# Min–max for Dirac levels: limits and scaling in H₂⁺

## The principle

One electron of mass $m$ moves in the potential energy $V<0$ of fixed point nuclei. The energy $E$ includes $mc^2$ and omits nuclear repulsion. With large component $\varphi$, small component $\chi$ and Pauli matrices $\boldsymbol\sigma$, the Rayleigh quotient is

$$Q=\frac{\langle\varphi|V+mc^2|\varphi\rangle+\langle\chi|V-mc^2|\chi\rangle+2c\,\mathrm{Re}\langle\chi|\boldsymbol\sigma\cdot\mathbf p\,\varphi\rangle}{\langle\varphi|\varphi\rangle+\langle\chi|\chi\rangle}.$$

Pure small components have $Q<-mc^2$. **Theorem** (Talman; Dolbeault, Esteban and Séré): if the lowest min–max value exceeds $-mc^2$, the levels in the gap $(-mc^2,mc^2)$, counted with multiplicity, are

$$E_k=\inf_{\dim S=k}\ \sup_{\varphi\in S,\ \chi}Q,$$

where $S$ is a space of large components and $\chi$ is unrestricted. Sufficient conditions, with $\alpha$ the fine-structure constant: $Z\alpha<1$ for one nucleus of charge $Ze$, and $2Z\alpha<\sqrt3/2$ for two.

For $E>-mc^2$, the numerator of $Q$ minus $E$ times its denominator is concave in $\chi$. Its maximum lies at $\chi=c(E+mc^2-V)^{-1}\boldsymbol\sigma\cdot\mathbf p\,\varphi$ and equals

$$F(E)=\langle\varphi|V+mc^2-E|\varphi\rangle+c^2\langle\varphi|\boldsymbol\sigma\cdot\mathbf p\,(E+mc^2-V)^{-1}\boldsymbol\sigma\cdot\mathbf p|\varphi\rangle.$$

Since $F'=-\langle\varphi|\varphi\rangle-\langle\chi|\chi\rangle<0$, the root of $F$ is unique. It equals $\sup_\chi Q$, so each trial $\varphi$ bounds $E_1$ from above.

## Dimensional analysis

Take two nuclei of charge $Ze$ a distance $R$ apart. Measure lengths in $a_0/Z$, with $a_0=\hbar/(\alpha mc)$, and write $E=mc^2+Z^2E_h\varepsilon$, with $E_h=\alpha^2mc^2$. Two parameters remain:

$$\gamma=Z\alpha,\qquad \rho=ZR/a_0.$$

The scaled potential is $v=-1/r_a-1/r_b$, with $r_a,r_b$ the distances to the nuclei. Choose $\varphi$ as a real normalised function $u$ times a constant spinor. The spin term, proportional to $\nabla u\times\nabla u$, vanishes, and $F=0$ becomes

$$\varepsilon=\int\left(vu^2+\frac{|\nabla u|^2}{D}\right)d^3r,\qquad D=2+\gamma^2(\varepsilon-v).\tag{1}$$

## Small γ

Expand $1/D=\tfrac12-\tfrac14\gamma^2(\varepsilon-v)+\dots$ at fixed $u$. Then $\varepsilon=\varepsilon_0+\gamma^2\varepsilon_1+\dots$, with

$$\varepsilon_0=\int\left(\tfrac12|\nabla u|^2+vu^2\right)d^3r,\qquad \varepsilon_1=-\tfrac14\int(\varepsilon_0-v)|\nabla u|^2\,d^3r.\tag{2}$$

At $\gamma=0$ this is the Schrödinger variational principle. By stationarity, its minimiser inserted in (2) gives the first correction of the level itself. At fixed $\rho$, binding scales as $Z^2E_h$ and the relativistic shift as $Z^4\alpha^2E_h$.

## One centre, from weak to strong coupling

Both ends of the $\rho$ axis have $v=-q/r$: $q=2$ for the united atom, $q=1$ for the separated one. Put $g=q\gamma<1$ and $s=\sqrt{1-g^2}$, and try

$$u\propto r^{s-1}e^{-qr},\qquad \varepsilon=-\frac{q^2}{1+s}.$$

Then $D=1+s+q\gamma^2/r$ and $u'/D=-qu/(1+s)$. Hence

$$-\nabla\cdot\frac{\nabla u}{D}=\left(\frac qr-\frac{q^2}{1+s}\right)u=(\varepsilon-v)u,$$

which is the stationarity condition of (1). This nodeless solution is the ground state, with

$$E=mc^2(1+\gamma^2\varepsilon)=mc^2\sqrt{1-(qZ\alpha)^2}.$$

- **Weak coupling:** $\varepsilon=-\tfrac12q^2\left(1+\tfrac14g^2+\tfrac18g^4+\dots\right)$, so $\varepsilon_1=-q^4/8$.
- **Strong coupling,** $\delta=1-g\ll1$: $E=mc^2\sqrt{2\delta}\,(1-\delta/4+\dots)$. The level reaches mid-gap with infinite slope.
- **Crossover in space:** the constant and Coulomb terms of $D$ are equal at $r_c=(1-s)/q$. This relativistic core occupies a fraction $g^2/2$ of the orbital length $1/q$ at small $g$, and all of it as $g\to1$.

The exact level follows the weak-coupling curves at small $g$, then falls below them and joins $\sqrt{2\delta}$ in its vertical descent to mid-gap. The plot shows $E/mc^2$ against $g=qZ\alpha$, so the same curves serve the united and the separated atom. The Schrödinger energy and its first correction miss the descent and reach $g=1$ with finite slope, at $1/2$ and $3/8$ respectively.

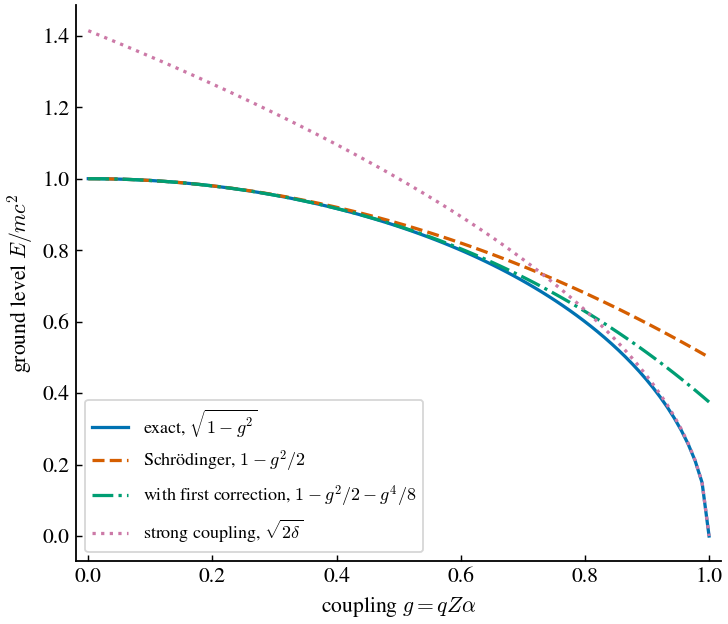

## Small ρ, with γ ≪ 1

Perturb the united atom by $\Delta v=v+2/r$. It has strength $1/\rho$ over a region of size $\rho$, against a kinetic scale $1/\rho^2$, so first order leads. Its spherical average is $2/r-4/\rho$ for $r<\rho/2$ and zero outside, with volume integral $\pi\rho^2/3$. Multiply by the central density $8/\pi$ and add the relativistic shift:

$$\varepsilon\simeq-2+\tfrac83\rho^2-2\gamma^2.$$

The two corrections balance at

$$\rho_-=\frac{\sqrt3}{2}\gamma,\qquad R_-=\frac{\sqrt3}{2}\frac{\hbar}{mc},$$

a distance independent of $Z$. As $\rho_-\gg r_c\simeq\gamma^2$, the nuclei then lie outside the united atom's core.

## Large ρ, with γ ≪ 1

Drop the exponentially decaying overlap of the two atoms. The far nucleus adds $-1/\rho+z/\rho^2+\dots$, with $z$ pointing away from it. For $u_0\propto e^{-r}$, the first-order equation

$$\left(-\tfrac12\nabla^2-\tfrac1r+\tfrac12\right)u_1=-\frac{z}{\rho^2}u_0$$

has the solution $u_1=-z(1+r/2)u_0/\rho^2$. The second-order energy is $-\langle z^2(1+r/2)\rangle/\rho^4=-9/(4\rho^4)$, so

$$\varepsilon\simeq-\frac12-\frac1\rho-\frac{9}{4\rho^4}-\frac{\gamma^2}{8}.$$

The relativistic shift outweighs the polarisation energy beyond $\rho_+=(18/\gamma^2)^{1/4}$.

## Numbers for H₂⁺

Take $Z=1$, so $\gamma$ = 0.00730, and $\rho$ = 2. With $\xi=(r_a+r_b)/\rho$ and $\eta=(r_a-r_b)/\rho$,

$$v=-\frac{4\xi}{\rho(\xi^2-\eta^2)},\qquad d^3r=\frac{\pi\rho^3}{4}(\xi^2-\eta^2)\,d\xi\,d\eta,$$

$$|\nabla u|^2=\frac{4\left[(\xi^2-1)(\partial_\xi u)^2+(1-\eta^2)(\partial_\eta u)^2\right]}{\rho^2(\xi^2-\eta^2)},$$

where $\xi\ge1$ and $|\eta|\le1$. Use $u\propto e^{-a\xi}(1+b\eta^2)$ with assumed parameters $a$ = 1.35 and $b$ = 0.45. Equation (2) gives the middle row below, which belongs to this trial function.

| $\rho$ | $\varepsilon_0$ | $\varepsilon_1$ | shift $\gamma^2\varepsilon_1E_h$ (meV) |
|---|---|---|---|
| 0 | −2 | −2 | −2.90 |
| 2 | -1.102380 | −0.1413 | −0.205 |
| ∞ | −1/2 | −1/8 | −0.181 |

Solving (1) without expansion gives $\varepsilon$ = -1.102388, an upper bound on the Dirac ground level. Its $(\varepsilon-\varepsilon_0)/\gamma^2$ is −0.1413, within one part in a thousand of $\varepsilon_1$.

The separated atom's core radius is 1.41 fm. The crossovers lie at $R_-$ = 0.334 pm and $R_+=\rho_+a_0$ = 1.28 nm. The chosen separation, 106 pm, lies between them.